# Density deficit of a hydroxylated SiO₂ film from additive volumes

## Composition and result

Take a silicon oxide film grown by low-temperature plasma atomic layer deposition (ALD), and model it as a homogeneous solid of Si, O and H. Each Si atom is bonded to four O atoms. Each O atom either bridges two Si atoms or belongs to a hydroxyl (OH) group bonded to one Si atom, and all hydrogen sits in these groups. Let $h$ be the number of OH groups per Si atom, which is then also the atomic ratio H/Si.

Of the four bonds of an average Si atom, $h$ end on hydroxyl groups and $4-h$ end on bridging oxygen, so $0\le h\le 4$. A bridging oxygen is shared by two Si atoms, which makes the composition per Si atom

$$\mathrm{SiO}_{2-h/2}(\mathrm{OH})_h=\mathrm{SiO}_{2+h/2}\mathrm{H}_h=\mathrm{SiO_2}\cdot\tfrac{h}{2}\,\mathrm{H_2O}.\tag{1}$$

The last form is a way of counting atoms: two hydroxyl groups in place of one bridging oxygen add the atoms of one water molecule. There are $3+3h/2$ atoms per Si atom, so the atomic fraction of hydrogen is $x_\mathrm{H}=2h/(6+3h)$.

The result to be derived is the mass density

$$\rho=\frac{M_\mathrm{ox}+\tfrac{h}{2}M_\mathrm{w}}{V_\mathrm{ox}+\tfrac{h}{2}V_\mathrm{w}}.\tag{2}$$

Here $M_\mathrm{ox}$ and $M_\mathrm{w}$ are the molar masses of the oxide unit, which holds one Si atom, and of water. $V_\mathrm{ox}$ and $V_\mathrm{w}$ are their partial molar volumes in the film. "Additive volumes" means that these two volumes do not depend on $h$. Temperature and mechanical load are held fixed throughout.

## Route 1: Euler's theorem for a two-component solid

By Eq. (1), a sample can be described by $n_\mathrm{ox}$ moles of SiO₂ and $n_\mathrm{w}$ moles of H₂O, with $n_\mathrm{w}/n_\mathrm{ox}=h/2$. Its mass is $n_\mathrm{ox}M_\mathrm{ox}+n_\mathrm{w}M_\mathrm{w}$. Take its volume $\mathcal V$ to be a twice differentiable function of the two amounts, and define the partial molar volumes

$$\bar V_\mathrm{ox}=\left(\frac{\partial\mathcal V}{\partial n_\mathrm{ox}}\right)_{n_\mathrm{w}},\qquad \bar V_\mathrm{w}=\left(\frac{\partial\mathcal V}{\partial n_\mathrm{w}}\right)_{n_\mathrm{ox}}.$$

**Scaling.** Take the volume to be extensive, so that multiplying both amounts by $\lambda$ multiplies the volume by $\lambda$:

$$\mathcal V(\lambda n_\mathrm{ox},\lambda n_\mathrm{w})=\lambda\,\mathcal V(n_\mathrm{ox},n_\mathrm{w}).$$

Differentiating with respect to $\lambda$ and setting $\lambda=1$ gives Euler's theorem,

$$\mathcal V=n_\mathrm{ox}\bar V_\mathrm{ox}+n_\mathrm{w}\bar V_\mathrm{w}.$$

Divide the mass by this volume and cancel $n_\mathrm{ox}$:

$$\rho=\frac{M_\mathrm{ox}+\tfrac{h}{2}M_\mathrm{w}}{\bar V_\mathrm{ox}(h)+\tfrac{h}{2}\bar V_\mathrm{w}(h)}.\tag{3}$$

At this stage both partial molar volumes may still vary with composition.

**Linking the two volumes.** Let $V_m(h)$ be the film volume per mole of Si, so that $\mathcal V=n_\mathrm{ox}V_m(h)$ with $h=2n_\mathrm{w}/n_\mathrm{ox}$. With a prime for $d/dh$, the chain rule gives

$$\bar V_\mathrm{w}=2V_m',\qquad \bar V_\mathrm{ox}=V_m-hV_m'.\tag{4}$$

A further derivative gives $\bar V_\mathrm{w}'=2V_m''$ and $\bar V_\mathrm{ox}'=-hV_m''$. Eliminating $V_m''$ yields the Gibbs–Duhem relation for volume,

$$\bar V_\mathrm{ox}'+\tfrac{h}{2}\bar V_\mathrm{w}'=0.\tag{5}$$

**Additivity.** Now suppose that $\bar V_\mathrm{w}$ keeps one value, $V_\mathrm{w}$, from zero hydroxyl content up to the $h$ of interest. Equation (5) then makes $\bar V_\mathrm{ox}$ constant too, and Eq. (4) at $h=0$ fixes it as $V_\mathrm{ox}=V_m(0)$, the molar volume of the hydroxyl-free oxide. Inserting both constants into Eq. (3) gives Eq. (2).

## Route 2: counting tetrahedra

The second route starts from the bonded network and sums masses and volumes atom by atom. Sort the SiO₄ tetrahedra by the number $k$ of corners that are hydroxyl groups. If a fraction $p_k$ of them is of type $k$, then

$$\sum_{k=0}^{4}p_k=1,\qquad \sum_{k=0}^{4}k\,p_k=h.\tag{6}$$

**Mass of a tetrahedron.** A tetrahedron of type $k$ owns one Si atom, $k$ whole hydroxyl groups and half of each of its $4-k$ bridging oxygens. In terms of the atomic masses,

$$m_k=m_\mathrm{Si}+\frac{4-k}{2}m_\mathrm{O}+k(m_\mathrm{O}+m_\mathrm{H})=(m_\mathrm{Si}+2m_\mathrm{O})+\frac{k}{2}(m_\mathrm{O}+2m_\mathrm{H}).$$

**Volume of a tetrahedron.** Divide the whole film, including the space between atoms, into cells. Assign a mean cell volume $v_\mathrm{Si}$ to each Si atom, $v_\mathrm{b}$ to each bridging oxygen and $v_\mathrm{OH}$ to each hydroxyl group. Suppose that these three volumes depend neither on $k$ nor on $h$. Sharing the bridging cells in the same way as the bridging masses gives

$$v_k=v_\mathrm{Si}+\frac{4-k}{2}v_\mathrm{b}+k\,v_\mathrm{OH}=(v_\mathrm{Si}+2v_\mathrm{b})+\frac{k}{2}(2v_\mathrm{OH}-v_\mathrm{b}).$$

**Sum over the film.** The density is $\sum p_km_k/\sum p_kv_k$. Both $m_k$ and $v_k$ are linear in $k$, so Eq. (6) evaluates the sums whatever the individual fractions are:

$$\rho=\frac{(m_\mathrm{Si}+2m_\mathrm{O})+\tfrac{h}{2}(m_\mathrm{O}+2m_\mathrm{H})}{(v_\mathrm{Si}+2v_\mathrm{b})+\tfrac{h}{2}(2v_\mathrm{OH}-v_\mathrm{b})}.$$

Multiply numerator and denominator by the Avogadro constant $N_A$. The two mass brackets become $M_\mathrm{ox}$ and $M_\mathrm{w}$, and Eq. (2) follows with

$$V_\mathrm{ox}=N_A(v_\mathrm{Si}+2v_\mathrm{b}),\qquad V_\mathrm{w}=N_A(2v_\mathrm{OH}-v_\mathrm{b}).\tag{7}$$

The sample volume is then $n_\mathrm{ox}V_\mathrm{ox}+n_\mathrm{w}V_\mathrm{w}$, so these constants are the partial molar volumes. Equation (7) identifies $V_\mathrm{w}$ as the volume gained by the solid per mole of Si–O–Si bridges converted into two Si–OH groups. It is therefore a property of the network and need not equal the molar volume of liquid water.

## The deficit in a model film

Define the hydroxyl-free density $\rho_0=M_\mathrm{ox}/V_\mathrm{ox}$ and the fractional deficit $D=1-\rho/\rho_0$. Let $V_*=M_\mathrm{w}/\rho_0$ be the volume of hydroxyl-free oxide that has the mass of one mole of water. Equation (2) becomes $\rho/\rho_0=(2V_\mathrm{ox}+hV_*)/(2V_\mathrm{ox}+hV_\mathrm{w})$, so

$$D=\frac{h\,(V_\mathrm{w}-V_*)}{2V_\mathrm{ox}+hV_\mathrm{w}}.\tag{8}$$

Hydroxylation lowers the density when $V_\mathrm{w}>V_*$ and raises it when $V_\mathrm{w}<V_*$. The initial slope of $D$ against $h$ is $(V_\mathrm{w}-V_*)/(2V_\mathrm{ox})$. For $V_\mathrm{w}\ne V_*$, solving Eq. (8) for the hydroxyl content gives

$$h=\frac{2DV_\mathrm{ox}}{(1-D)V_\mathrm{w}-V_*}.\tag{9}$$

For a model film, assume $\rho_0$ = 2.2 g/cm³ and $V_\mathrm{w}$ = 14 cm³/mol; the numbers that follow belong to this model. The atomic masses are 28.085 amu for Si, 15.999 amu for O and 1.008 amu for H. They give $M_\mathrm{ox}$ = 60.08 g/mol and $M_\mathrm{w}$ = 18.015 g/mol, hence $V_\mathrm{ox}$ = 27.31 cm³/mol and $V_*$ = 8.19 cm³/mol. Since $V_\mathrm{w}>V_*$, the model film has a deficit, with initial slope 0.106.

| $h$ | H content (at. %) | $\rho$ (g/cm³) | $D$ (%) |
|---|---|---|---|
| 0.1 | 3.17 | 2.177 | 1.04 |
| 0.2 | 6.06 | 2.155 | 2.02 |
| 0.4 | 11.1 | 2.115 | 3.86 |

**Growth per cycle.** If each ALD cycle adds $N_s$ Si atoms per unit area, it adds a thickness $N_s(V_\mathrm{ox}+hV_\mathrm{w}/2)/N_A$. For an assumed $N_s$ = 2.5 nm⁻², this is 0.113 nm at $h=0$ and 0.119 nm at $h$ = 0.2. At equal silicon uptake, the less dense film thus has the larger growth per cycle.

**Shrinkage on annealing.** Suppose an anneal removes all the water at fixed film area and Si content, and the network relaxes to $V_\mathrm{ox}$. The thickness then falls by the fraction

$$\phi=\frac{hV_\mathrm{w}}{2V_\mathrm{ox}+hV_\mathrm{w}},\qquad\text{so that}\qquad D=\phi\left(1-\frac{V_*}{V_\mathrm{w}}\right).$$

At $h$ = 0.2 the shrinkage is 4.88 %. It exceeds the deficit of 2.02 % because the departing water removes mass as well as volume.

## What each route assumes

**Route 1** assumes that the films being compared form one family whose volume is a smooth, single-valued function of composition. It assumes extensivity, which excludes a separate volume contribution from the surface or the substrate interface. These premises give Eq. (3), and the further premise of constant $\bar V_\mathrm{w}$ gives Eq. (2). No step uses chemical equilibrium or the way hydrogen is bonded. The route therefore also covers a film containing molecular water, with $h$ read as the total H/Si ratio.

**Route 2** assumes a specific structure: fourfold silicon, twofold bridging oxygen and all hydrogen in hydroxyl groups. It also assumes three fixed cell volumes that together fill the film. It needs no differentiable volume function and no assumption about how the hydroxyl groups are distributed among the tetrahedra.

**The premises are not equivalent.** Fixed cell volumes imply a constant $\bar V_\mathrm{w}$ through Eq. (7), but the converse fails. To see this, let each pair of hydroxyl groups on the same Si atom add an extra volume $\Delta/N_A$. A tetrahedron of type $k$ holds $k(k-1)/2$ pairs, so

$$V_m=V_\mathrm{ox}+\frac{h}{2}V_\mathrm{w}+\Delta\sum_{k=0}^{4}p_k\frac{k(k-1)}{2}.$$

The density now depends on the distribution. Take an assumed $\Delta$ = 2 cm³/mol and $h$ = 0.2, and compare three arrangements.

- **Isolated groups.** No Si atom carries more than one group, which requires $h\le1$. The sum vanishes and $D$ remains 2.02 %.
- **Paired groups.** Every hydroxylated Si atom carries two groups, which requires $h\le2$. The sum is $p_2=h/2$ and $D$ = 2.70 %. Equation (2) holds with $V_\mathrm{w}+\Delta$ in place of $V_\mathrm{w}$, so Route 1 applies although the cell volumes depend on $k$.
- **Random groups.** Each corner of a tetrahedron is a hydroxyl group independently, with probability $h/4$. Its six pairs of corners give a sum of $6(h/4)^2=3h^2/8$, and $D$ = 2.13 %. Equation (4) yields $\bar V_\mathrm{w}=V_\mathrm{w}+3h\Delta/2$ and $\bar V_\mathrm{ox}=V_\mathrm{ox}-3h^2\Delta/8$. Equation (3) still holds, but the volumes are no longer additive.

Compared with isolated groups, which follow Eq. (8), paired and random groups give a larger deficit at the same hydroxyl content. The plot shows $D$ for $0\le h\le1$, where all three arrangements are possible, with $\rho_0$ = 2.2 g/cm³, $V_\mathrm{w}$ = 14 cm³/mol and $\Delta$ = 2 cm³/mol held fixed. The paired curve is steeper from the start, whereas the random curve begins with the slope of the isolated one and moves toward the paired one as its number of pairs grows with $h^2$.

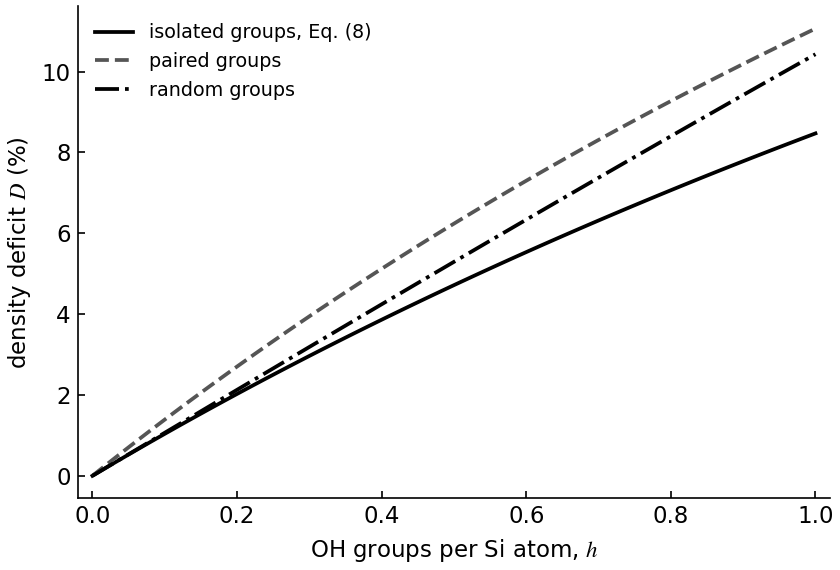

**Both routes** assume the composition of Eq. (1), which excludes carbon, nitrogen and any departure from O/Si $=2+h/2$. Both also assume that all the volume is contained in $V_\mathrm{ox}$ and $V_\mathrm{w}$. If additional empty pores occupy a fraction $P$ of the film, the same mass fills a volume larger by $1/(1-P)$, and the density becomes $(1-P)\rho$.

For the model with $\Delta=0$, take a density reading of 2.1 g/cm³, a deficit of 4.55 %. With no pores, Eq. (9) gives $h$ = 0.480. The same reading follows from $h$ = 0.2 with $P$ = 2.57 %. Converting a density into a hydroxyl content therefore requires the pore fraction as well as $V_\mathrm{ox}$ and $V_\mathrm{w}$.